Dear Clara,

Your end-notched glass beam shears the crack along the fusion bond. Whether the crack stays there depends on the ratio of two fracture energies, $\Gamma_{\mathrm i}$ of the bonded plane under shear and $\Gamma_{\mathrm s}$ of the glass. Under the premises below, the crack stays in the plane if $\Gamma_{\mathrm i}/\Gamma_{\mathrm s}<3/4$. A bond weaker than the glass can therefore still lose its crack to the glass.

\textbf{Premises}

\begin{enumerate}
\item Both halves are the same homogeneous, isotropic, linear elastic glass in plane strain, with modulus $E'=E/(1-\nu^2)$. The bonded plane has no thickness and no elastic stiffness of its own, and there is no residual stress.
\item The crack faces are free of traction near the tip. The crack is loaded in pure mode II, which I prove for your beam further down.
\item A kink is a straight branch of length $\ell$, starting at the tip at an angle $\theta$ to the plane. The length $\ell$ is so small that the singular field of the parent crack supplies the load on it.
\item The traction on the kink line is that of the parent field at the angle $\theta$. Its effect on the kink tip is calculated with the weight function of a straight half-plane crack. This is the leading-order kink rule: the bend enters through the traction and not through the weight function. I apply the rule at finite angles, so the numbers $4/3$ and $3/4$ belong to it.
\item A crack advances when its energy release rate reaches the fracture energy of its path. Short kink seeds are available at every angle, and $\Gamma_{\mathrm s}$ depends neither on direction nor on mode.
\end{enumerate}

\textbf{The field of the parent crack}

Put the origin at the tip, with polar coordinates $r,\theta$. The bond ahead of the tip is $\theta=0$ and the crack faces are $\theta=\pm\pi$. In the Williams expansion, a term antisymmetric about the plane has the Airy function
\begin{equation}
\phi=r^{\lambda+1}f(\theta),\qquad f=\alpha\sin(\lambda+1)\theta+\beta\sin(\lambda-1)\theta ,
\end{equation}
and the stresses follow from
\begin{equation}
\sigma_{\theta\theta}=\frac{\partial^2\phi}{\partial r^2},\qquad
\sigma_{r\theta}=-\frac{\partial}{\partial r}\left(\frac{1}{r}\frac{\partial\phi}{\partial\theta}\right),\qquad
\sigma_{rr}=\frac{1}{r}\frac{\partial\phi}{\partial r}+\frac{1}{r^2}\frac{\partial^2\phi}{\partial\theta^2}.
\label{eq:airy}
\end{equation}
Traction-free faces require $f(\pi)=0$ and $f'(\pi)=0$, that is,
\begin{equation}
(\alpha+\beta)\sin\lambda\pi=0,\qquad \left[(\lambda+1)\alpha+(\lambda-1)\beta\right]\cos\lambda\pi=0 .
\end{equation}
If neither trigonometric factor vanished, the two brackets would give $\alpha=\beta=0$. Hence $\lambda$ is a multiple of $1/2$. The stress varies as $r^{\lambda-1}$, and the strain energy in a small disc around the tip is finite for $\lambda>0$. The singular term with finite energy therefore has $\lambda=1/2$. The first condition then gives $\beta=-\alpha$, and since $\sin(-\theta/2)=-\sin(\theta/2)$,
\begin{equation}
f=\alpha\left(\sin\frac{3\theta}{2}+\sin\frac{\theta}{2}\right)=4\alpha\sin\frac{\theta}{2}\cos^2\frac{\theta}{2}.
\end{equation}

The mode II stress intensity factor $K_{\mathrm{II}}$ is defined by $\sigma_{r\theta}=K_{\mathrm{II}}/\sqrt{2\pi r}$ at $\theta=0$. From (\ref{eq:airy}), $\sigma_{r\theta}=-f'/(2\sqrt r)$, and $f'(0)=2\alpha$. So $\alpha=-K_{\mathrm{II}}/\sqrt{2\pi}$. With $\sigma_{\theta\theta}=3f/(4\sqrt r)$ this yields
\begin{equation}
\sigma_{\theta\theta}=\frac{K_{\mathrm{II}}}{\sqrt{2\pi r}}\,c_{\mathrm I}(\theta),\qquad
c_{\mathrm I}=-3\sin\frac{\theta}{2}\cos^2\frac{\theta}{2},
\label{eq:c1}
\end{equation}
\begin{equation}
\sigma_{r\theta}=\frac{K_{\mathrm{II}}}{\sqrt{2\pi r}}\,c_{\mathrm{II}}(\theta),\qquad
c_{\mathrm{II}}=\cos\frac{\theta}{2}\left(1-3\sin^2\frac{\theta}{2}\right).
\label{eq:c2}
\end{equation}
For the second line I used $\cos(3\theta/2)=4\cos^3(\theta/2)-3\cos(\theta/2)$. The third stress component is
\begin{equation}
\sigma_{rr}=\frac{K_{\mathrm{II}}}{\sqrt{2\pi r}}\,\sin\frac{\theta}{2}\left(1-3\sin^2\frac{\theta}{2}\right).
\label{eq:srr}
\end{equation}

\textbf{From the traction to the kink tip}

Cutting the kink means removing the tractions (\ref{eq:c1}) and (\ref{eq:c2}) from the line $0<r<\ell$. By superposition, the kinked state is the parent field plus a corrective field, in which the opposite tractions load the kink faces. The parent field is finite at the kink tip, $r=\ell$, so the intensity factors there come from the corrective field.

On a straight half-plane crack, a pair of opposite line forces $Q$ per unit width, acting on the faces at a distance $d$ behind the tip, produces an intensity factor $Q\sqrt{2/(\pi d)}$. This holds for opening forces in mode I and for shear forces in mode II. Here $d=\ell-r$, and the opening force on an element of the kink is $\sigma_{\theta\theta}\,dr$. Premise 4 gives
\begin{equation}
k_{\mathrm I}=\int_0^{\ell}\sqrt{\frac{2}{\pi(\ell-r)}}\;\frac{c_{\mathrm I}K_{\mathrm{II}}}{\sqrt{2\pi r}}\,dr
=\frac{c_{\mathrm I}K_{\mathrm{II}}}{\pi}\int_0^{\ell}\frac{dr}{\sqrt{r(\ell-r)}} .
\end{equation}
Substitute $r=\ell\sin^2\omega$. Then $dr=2\ell\sin\omega\cos\omega\,d\omega$ and $\sqrt{r(\ell-r)}=\ell\sin\omega\cos\omega$. The integral becomes $\int_0^{\pi/2}2\,d\omega=\pi$, whatever the length $\ell$. The shear traction passes through the same integral, so
\begin{equation}
k_{\mathrm I}=c_{\mathrm I}(\theta)K_{\mathrm{II}},\qquad k_{\mathrm{II}}=c_{\mathrm{II}}(\theta)K_{\mathrm{II}} .
\label{eq:kink}
\end{equation}
At $\theta=0$ these give $k_{\mathrm I}=0$ and $k_{\mathrm{II}}=K_{\mathrm{II}}$, as they must for a crack that runs straight on.

\textbf{Which side the kink takes}

Choose the direction of the normal to the plane so that $K_{\mathrm{II}}>0$. The kink faces can open if $k_{\mathrm I}>0$, and by (\ref{eq:c1}) this requires $-\pi<\theta<0$. On the crack face of that side, $\theta=-\pi$, equation (\ref{eq:srr}) gives $\sigma_{rr}=2K_{\mathrm{II}}/\sqrt{2\pi r}>0$. The kink thus enters the half whose crack face is in tension just behind the tip.

\textbf{The energy gain and its maximum}

Irwin's relation gives $G=K_{\mathrm{II}}^2/E'$ for growth along the bond and $G_{\mathrm k}=(k_{\mathrm I}^2+k_{\mathrm{II}}^2)/E'$ for growth of the kink along its own line. With $u=\cos^2(\theta/2)$, and so $\sin^2(\theta/2)=1-u$, equations (\ref{eq:c1}), (\ref{eq:c2}) and (\ref{eq:kink}) give
\begin{equation}
\frac{G_{\mathrm k}}{G}=9(1-u)u^2+u(3u-2)^2 .
\end{equation}
The second term expands to $9u^3-12u^2+4u$. The cubic terms cancel, and completing the square leaves
\begin{equation}
\frac{G_{\mathrm k}}{G}=4u-3u^2=\frac43-3\left(u-\frac23\right)^2 .
\label{eq:gain}
\end{equation}
The square cannot be negative, so the largest gain is
\begin{equation}
\left(\frac{G_{\mathrm k}}{G}\right)_{\max}=\frac43
\quad\mathrm{at}\quad \cos^2\frac{\theta}{2}=\frac23 .
\label{eq:max}
\end{equation}
The value $u=2/3$ lies between 0 and 1, so a real angle belongs to it. On the opening side it is $\theta=-\theta_{\mathrm m}$, with $\theta_{\mathrm m}=2\arccos\sqrt{2/3}$, or 70.5 degrees.

This direction has a simple mechanical meaning. There $\sin^2(\theta/2)=1/3$, so $c_{\mathrm{II}}=0$: the kink tip carries no shear. Its opening factor is $k_{\mathrm I}=2K_{\mathrm{II}}/\sqrt3$, whose square alone supplies the factor $4/3$. Differentiating (\ref{eq:c1}) gives
\begin{equation}
\frac{dc_{\mathrm I}}{d\theta}=-\frac32\,c_{\mathrm{II}} ,
\label{eq:slope}
\end{equation}
so $c_{\mathrm I}$ is stationary where $c_{\mathrm{II}}$ vanishes. Between $-\pi$ and $0$ this happens at one angle, $-\theta_{\mathrm m}$. Since $c_{\mathrm I}$ is positive inside that interval and zero at both ends, the stationary value is its maximum. The directions of largest energy release, of largest opening and of zero shear coincide.

Equation (\ref{eq:gain}) also shows which kinks gain energy at all. The condition $4u-3u^2>1$ factors into $(3u-1)(1-u)>0$, so $1/3<u<1$. Every opening kink with an angle between zero and $2\arccos(1/\sqrt3)$, or 109.5 degrees, releases more energy per unit area than growth along the bond.

The energy release rate of the kink peaks where its shear part vanishes, at 70.5 degrees, and drops below that of growth along the bond beyond 109.5 degrees. Plotted against the angle $-\theta$ on the opening side are the ratio $G_{\mathrm k}/G$ from (\ref{eq:gain}) and its two parts, $k_{\mathrm I}^2/K_{\mathrm{II}}^2$ and $k_{\mathrm{II}}^2/K_{\mathrm{II}}^2$.

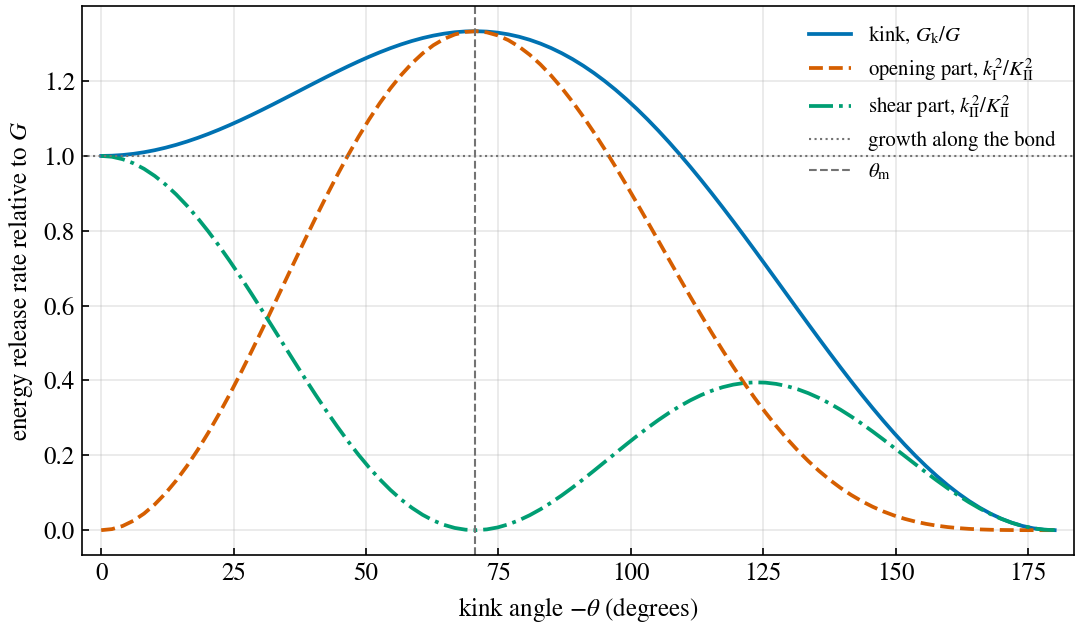

\textbf{The competition}

Let the load rise from zero, so that $G$ rises with it. The crack can advance along the bond when
\begin{equation}
G=\Gamma_{\mathrm i} .
\end{equation}
A kink at the angle $\theta$ can advance when $G_{\mathrm k}(\theta)=\Gamma_{\mathrm s}$. By (\ref{eq:max}), the first kink to reach this condition is the one at $-\theta_{\mathrm m}$, and it does so at
\begin{equation}
G=\frac34\,\Gamma_{\mathrm s} .
\end{equation}
The event with the lower $G$ comes first. The crack therefore starts along the weak plane if
\begin{equation}
\frac{\Gamma_{\mathrm i}}{\Gamma_{\mathrm s}}<\frac34 ,
\label{eq:result}
\end{equation}
and it kinks into the glass if the ratio exceeds $3/4$. At equality both conditions are met together. As long as the crack grows along the bond with $G=\Gamma_{\mathrm i}$ and stays in pure mode II, the same inequality keeps it there.

Premise 5 can be relaxed at one point. Suppose that the glass resists a mixed-mode kink more than an opening kink, and let $\Gamma_{\mathrm s}$ denote its mode I value. Every other direction then offers at most the same driving energy against at least the same resistance. The kink at $-\theta_{\mathrm m}$ is still the first, and (\ref{eq:result}) is unchanged.

The two outcomes of a test also tell you different things. If the crack starts along the bond at a value $G_{\mathrm c}$, then $\Gamma_{\mathrm i}=G_{\mathrm c}$ and $\Gamma_{\mathrm s}\ge 4G_{\mathrm c}/3$. If it kinks at $G_{\mathrm c}$, then $\Gamma_{\mathrm s}=4G_{\mathrm c}/3$, and for the bond you learn a lower bound, $\Gamma_{\mathrm i}\ge G_{\mathrm c}$.

\textbf{Your beam}

Two glass strips of equal thickness $h$ and width $b$ are bonded into a beam. The beam rests on two supports and carries a force $P$ at midspan, a distance $L$ from each support. The crack runs in the bond from above one support to a distance $a<L$ from it. I use slender-beam theory with the plane-strain modulus $E'$, no friction between the crack faces, and contact forces between the arms confined to the region of the support, away from the tip.

The support force is $P/2$, so the bending moment at a distance $x\le L$ from the support is $M=Px/2$. The two arms have equal stiffness and equal deflection, so each carries half the moment and half the shear force. Now reflect the region around the tip in the bonded plane. The moments and shear forces on both arms change sign, and so do the bending and shear stresses that act on the intact section ahead. The reflected loading is the negative of the original one. Reflection leaves $K_{\mathrm I}$ unchanged, while reversing the loads turns it into $-K_{\mathrm I}$. Hence $K_{\mathrm I}=0$, and the crack is in pure mode II.

For the energy release rate, compare the second moments of area. The two separate arms together have $I_{\mathrm c}=2bh^3/12=bh^3/6$. The intact section has $I_0=8bh^3/12=2bh^3/3$. The bending energy per unit length is $M^2/(2E'I)$. When the crack advances by $da$ at constant force, a slice at $x=a$ changes from $I_0$ to $I_{\mathrm c}$. For a linear elastic body at constant force, the energy released equals the gain in stored energy, so
\begin{equation}
G=\frac{1}{b}\,\frac{(Pa/2)^2}{2E'}\left(\frac{6}{bh^3}-\frac{3}{2bh^3}\right)
=\frac{9P^2a^2}{16E'b^2h^3}.
\label{eq:beam}
\end{equation}
Solving for the force at which $G$ reaches a value $G_{\mathrm c}$ gives
\begin{equation}
P=\frac{4bh}{3a}\sqrt{E'h\,G_{\mathrm c}} .
\label{eq:force}
\end{equation}
Insert $G_{\mathrm c}=\Gamma_{\mathrm i}$ for growth along the bond and $G_{\mathrm c}=3\Gamma_{\mathrm s}/4$ for the kink.

\textbf{Numerical illustration}

Take a model beam with $h=$ 1 mm, $b=$ 20 mm, $L=$ 40 mm and $a=$ 20 mm. The material parameters are assumed: $E=$ 70 GPa, $\nu=$ 0.2, $\Gamma_{\mathrm s}=$ 8 J/m$^2$ for the glass and $\Gamma_{\mathrm i}=$ 5 J/m$^2$ for the bond. The results are those of this model glass.

The plane-strain modulus is 72.9 GPa. The ratio $\Gamma_{\mathrm i}/\Gamma_{\mathrm s}$ is 0.625, below $3/4$, so the crack should stay in the bond. The forces from (\ref{eq:force}) confirm this: growth along the bond starts at 25.5 N, whereas the kink would need 27.9 N. At the lower force, the best kink is offered $4\Gamma_{\mathrm i}/3=$ 6.67 J/m$^2$, less than the glass requires. If you strengthened this bond with everything else unchanged, the crack would leave it once $\Gamma_{\mathrm i}$ exceeded 6 J/m$^2$, while the bond was still weaker than the glass.